RABI FREQUENCY FROM A SHORTED MICROWAVE LINE: PREDICT THE RESPONSE

The question

An electron spin in a silicon MOS dot sits directly below an aluminium antenna, r = 150 nm from its axis. The antenna is the narrow shorted end of a lossless microwave line with characteristic impedance Z₀ = 50 Ω. The generator is matched to the line, and the power incident on the end is P = 10⁻⁶ W. A static field B₀ = 0.5 T points along the antenna. How does the Rabi frequency respond when the power, the position of the dot, the termination, the line impedance or the static field is changed?

Work with a pencil. At each "Predict", write down a sign and a size before reading on.

Conventions and premises

P is a time average, while currents, voltages and oscillating fields are given by their peak amplitudes. The Rabi frequency fR is a frequency in cycles per second: on resonance the spin-flip probability after a time t is sin²(π fR t).

The antenna is modelled as a straight wire, long compared with r and short compared with the microwave wavelength, with its current distributed symmetrically about the axis. Fields of other conductors are left out, and the surroundings have permeability μ₀. The spin is driven by the magnetic field of the wire. Its g-factor is isotropic, with the assumed value g = 2.

Step 1: from power to current

The incident wave has voltage amplitude V₊ and current amplitude I₊ = V₊/Z₀. Averaging voltage times current over a period gives P = Z₀I₊²/2, so

I₊ = √(2P/Z₀).

Predict: is the current at the short zero, I₊ or 2I₊?

A short forces the total voltage to zero. The reflected voltage therefore cancels the incident voltage. Because the reflected wave travels the other way, its current carries an additional minus sign, and the two currents add:

I = 2I₊ = 2√(2P/Z₀) = 0.400 mA.

Step 2: from current to field

Ampère's law on a circle of radius r gives the field amplitude

B₁ = μ₀I/(2πr) = 0.533 mT.

The field circles the wire. Since B₀ lies along the wire, B₁ is perpendicular to B₀.

Step 3: from field to Rabi frequency

Predict: does the whole amplitude B₁ turn the spin, or half of it?

Take z along B₀ and x along B₁. With the Pauli matrices σ, the Hamiltonian is

H = (h f₀/2) σz + (g μB B₁/2) cos(2πft) σx, where f₀ = g μB B₀/h = 14.0 GHz.

Go to the frame that rotates at the drive frequency f. There σx becomes

σx cos(2πft) − σy sin(2πft).

Multiply by the drive factor cos(2πft) and average over one period. The average of cos² is 1/2, and the average of sin·cos is zero. On resonance, f = f₀, the static term cancels and what remains is

H′ = (g μB B₁/4) σx.

Keeping this average is the rotating-wave premise, used for fR ≪ f₀. The two levels of H′ are separated by h fR, hence

fR = g μB B₁/(2h).

Half the linear amplitude turns the spin. The doubling at the short and the halving in the rotating frame cancel:

fR = g μB μ₀ √(2P/Z₀) / (2π h r).

For the starting conditions fR = 7.46 MHz. The first complete flip takes 1/(2fR) = 67.0 ns. The ratio fR/f₀ is 5.33 × 10⁻⁴, consistent with the premise.

From here on, each change starts from these conditions, and everything not named stays fixed.

Change 1: more power

The incident power is raised by 3 dB.

Predict: does fR rise by the same factor as the power?

Reasoning first. The spin responds to field, field follows current, and current follows the square root of power. The sign is positive, but the factor is the square root of the power factor.

Calculation. A gain of x dB multiplies P by 10^(x/10), so it multiplies fR by 10^(x/20). Here the power factor is 2.00 and the frequency factor is 1.41. The new Rabi frequency is 10.5 MHz.

Change 2: a displaced dot

Move the dot by s = 75 nm, first straight down and then, from the original place, sideways at constant depth.

Predict: which displacement costs more Rabi frequency?

Reasoning first. A downward move adds its full length to r. A sideways move forms the short side of a right triangle, so it lengthens r by less. Both moves lower fR. The sideways move also turns the direction of B₁, but B₁ still circles the wire and remains perpendicular to B₀, so this turn brings no further loss.

Calculation. The factors are

down: r/(r + s) = 0.667, giving 4.98 MHz;
sideways: r/√(r² + s²) = 0.894, giving 6.68 MHz.

For small s the fractional losses are s/r and s²/(2r²). The first is linear in the displacement and the second is quadratic.

Change 3: an imperfect short

Let the line end in an impedance Z in series with the antenna current. The voltage reflection coefficient is Γ = (Z − Z₀)/(Z + Z₀), and the end current is

I = I₊(1 − Γ) = 2I₊ Z₀/(Z₀ + Z).

Predict: compare a resistance of 10 Ω with an inductive reactance of the same magnitude. Do they reduce fR equally?

Reasoning first. The resistance adds directly to Z₀. The reactance adds at a right angle in the complex plane, so it changes the magnitude of Z₀ + Z by less. Both reduce the current, and the resistance reduces it more.

Calculation. For resistance R and reactance X,

resistance: 1/(1 + R/Z₀) = 0.833, giving 6.22 MHz;
reactance: 1/√(1 + X²/Z₀²) = 0.981, giving 7.32 MHz.

Now a limiting case. Predict: what if R equals Z₀, so that the end absorbs all the incident power?

There is then no reflected wave to double the current. The factor is 1/2, and fR falls to 3.73 MHz. Restoring the original fR takes four times the incident power. Full absorption of power and a large antenna current are different aims.

Change 4: a line of lower impedance

Return to the ideal short. Replace both the line and its matched generator by versions with impedance 25 Ω.

Predict: does fR rise or fall? Before answering, ask what is held fixed.

Reasoning first. At fixed incident power, a lower impedance means less voltage and more current, so fR rises. At fixed incident voltage amplitude, the current rises as 1/Z₀, and the incident power rises with it. The second gain is therefore larger.

Calculation.

fixed power: factor √(Z₀/Z₀′) = 1.41, giving 10.6 MHz;
fixed voltage: factor Z₀/Z₀′ = 2, giving 14.9 MHz.

Here Z₀′ is the new impedance.

Change 5: a stronger static field

Double B₀ to 1 T and retune the generator to the new resonance, with P at the end unchanged.

Predict: does a spin that precesses twice as fast also flip twice as fast?

Reasoning first. Precession about B₀ sets the frequency to which the generator must be tuned. In the rotating frame this precession has been removed, and the remaining term contains B₁ alone. With an ideal short, the current at fixed P does not depend on frequency either.

Calculation. The formula contains no B₀, so the factor is 1 and fR stays at 7.46 MHz.

Combine this with Change 3. If the end has an inductive reactance of 10 Ω at the original resonance, doubling the frequency doubles X. The factor relative to an ideal short then drops from 0.981 to 0.928. In that case a stronger B₀ lowers fR through the circuit.

Change 6: a static field that drifts

Now raise B₀ by 0.2 mT and leave the generator where it was.

Predict: does the flip probability oscillate more slowly or faster?

Reasoning first. A detuning δ = f₀ − f leaves a static term along z in the rotating frame. The total effective field is longer, so the oscillation is faster. It is also tilted away from x, so the spin no longer reaches the opposite pole. Faster oscillation here goes with a poorer flip.

Calculation. The averaged Hamiltonian is H′ = (h/2)(δσz + fRσx), which gives

flip probability = [fR²/(fR² + δ²)] sin²(πt√(fR² + δ²)).

The field step gives δ = g μB ΔB₀/h = 5.60 MHz. The oscillation frequency rises to 9.33 MHz, while the largest flip probability falls from 1 to 0.640. The sign of the drift does not matter, because δ enters squared.

Compared with the spin on resonance, the detuned spin reaches its first maximum earlier, after 53.6 ns instead of 67.0 ns, but that maximum is lower. The plot shows both flip probabilities against the time t, with fR fixed at 7.46 MHz and a field drift of 0.2 mT for the detuned spin.

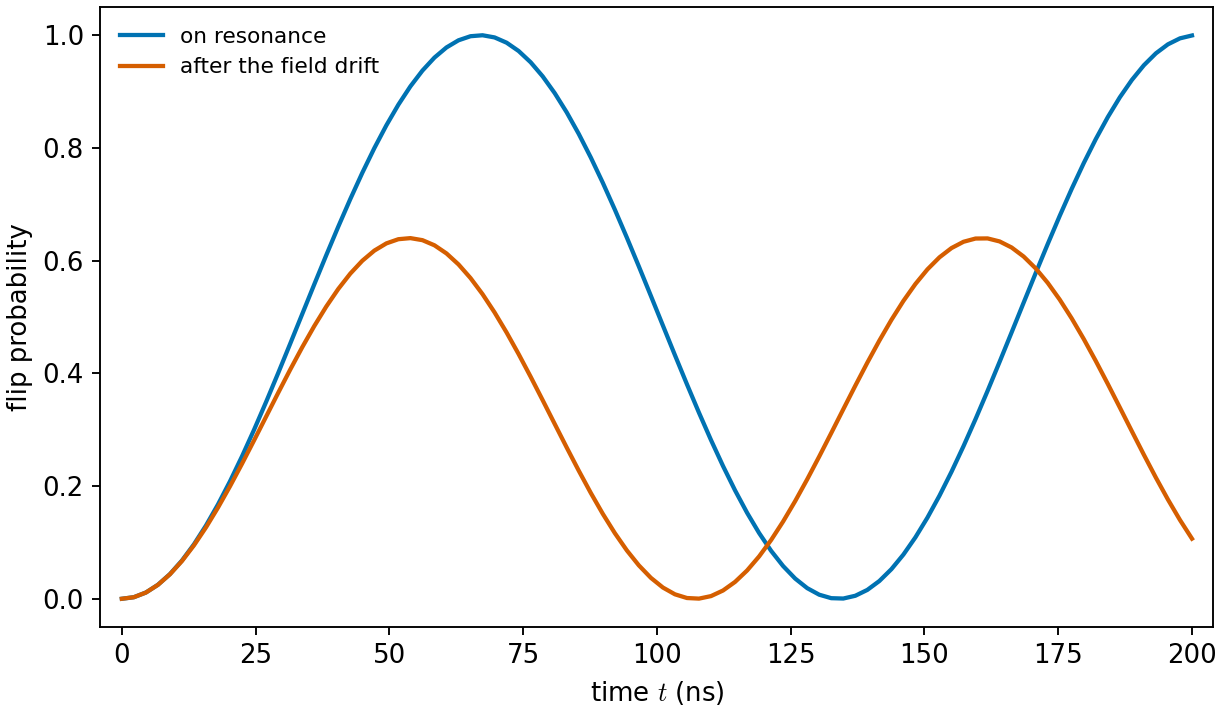

Change 7: a tilted static field

Restore the resonance. Keep the magnitude of B₀, but rotate its direction by β = 30° from the wire towards B₁.

Predict: is the loss proportional to β when β is small?

Reasoning first. Split B₁ into parts perpendicular and parallel to the new B₀. The parallel part multiplies the spin component along B₀, which the rotating frame leaves unchanged, so its oscillating factor averages to zero. The perpendicular part is B₁ cos β. A cosine is flat at zero angle, so the loss starts with β²/2, with β in radians.

Calculation. The factor is cos β = 0.866, and fR becomes 6.46 MHz.

Last prediction: two changes together

Move the dot straight down by 75 nm and raise the power by 3 dB. Does the added power make up for the distance?

Independent changes of P and r multiply, because the formula is a product of powers:

fR′/fR = √(P′/P) · (r/r′) = 1.41 × 0.667 = 0.942.

The result is below 1, so the distance wins and fR′ = 7.03 MHz. Full compensation requires P′/P = (r′/r)² = 2.25, or 3.52 dB.